# Choosing a mesh for a sound-wave density of states

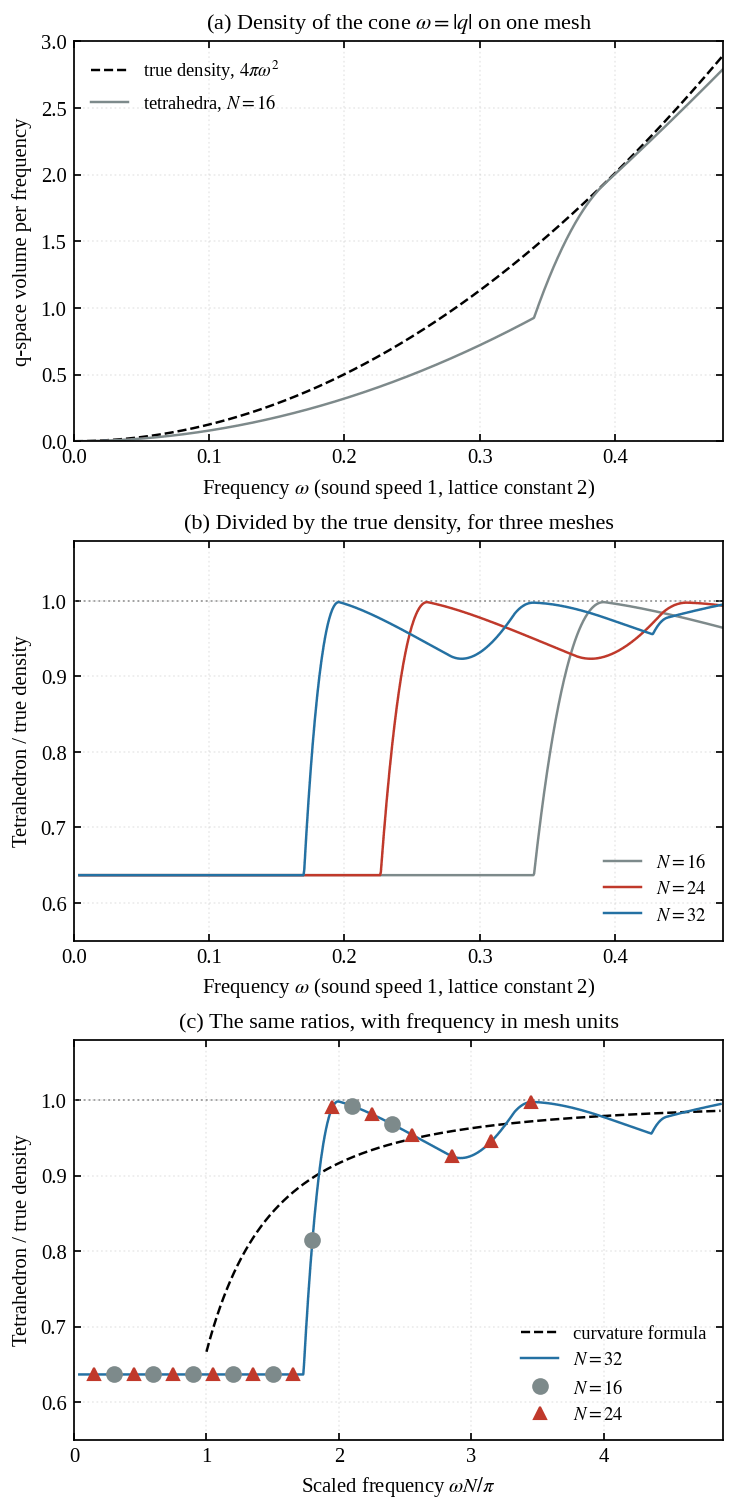

**The need.** For an isotropic sound wave, $\omega=|q|$, the density of states must be within 5% of the true value everywhere from $\omega=0.20$ to $0.29$. The method is linear tetrahedron interpolation on an $N\times N\times N$ fcc mesh that includes $q=0$. Find a suitable $N$, keeping it small because the cost grows as $N^3$.

**Step 1: what goes wrong (panel a).** Throughout the required band, the grey curve for $N=16$ runs well below the dashed one. Both grow as $\omega^2$ there, so the error is a constant factor. Below the kink, only tetrahedra touching $q=0$ contribute. Linear interpolation makes the surface of constant frequency a flat cut through each of them, and together these cuts form a polyhedron inscribed in the true sphere.

**Step 2: what refinement changes (panel b).** Compare the three plateaus: they share one height, but end at different frequencies. A finer mesh shrinks the polyhedron's range without making it rounder. The band must therefore be moved clear of the plateau.

None of the three meshes is sufficient. Even blue, which starts the band near 1, sinks below 0.95 at about $\omega=0.25$.

**Step 3: one curve for every mesh (panel c).** The cone has no length scale of its own, so only $x=\omega N/\pi$ matters, and the points from the other meshes fall on the blue curve. Choosing $N$ now means sliding the band along this curve. Its ends keep the ratio $0.29/0.20=1.45$.

The first hump stays above 0.95 only from about $x=1.9$ to $2.6$, a ratio of 1.37. The band doesn't fit. It has to start beyond the following dip, where the curve climbs back through 0.95 at $x\approx3.2$:

$$N\ge\frac{3.2\,\pi}{0.20}\approx 50.3.$$

**Step 4: trend and guarantee.** The dashed curvature formula, $1-1/(3x^2)$, describes the error smoothed over frequency. It reaches 0.95 at $x=2.58$, which would allow $N=41$. Find that $x$ on the blue curve and follow it to the right: the dip lies inside the band. The formula would serve a frequency-averaged requirement, but this one holds at every frequency.

**Choice: $N=52$.** The band then covers $x=3.31$ to $4.80$, all within the plotted range.

- **Margin in frequency:** the curve climbs out of the dip through 0.95 at $\omega=3.2\pi/52\approx0.193$, about 3% below the band's lower end.
- **Margin in density:** the worst point is the sharp notch near $x=4.4$, which clears 0.95 by about half a percentage point.
- **Price:** $(52/41)^3\approx2.0$ times as many mesh points as the smoothed formula would suggest.

Going to $N=54$ would widen the first margin but could not improve the second: the notch would move to a lower frequency, still inside the band, with the same depth. In a real crystal, sound speeds depend on direction, so the curve in panel c would have to be recomputed before using these limits.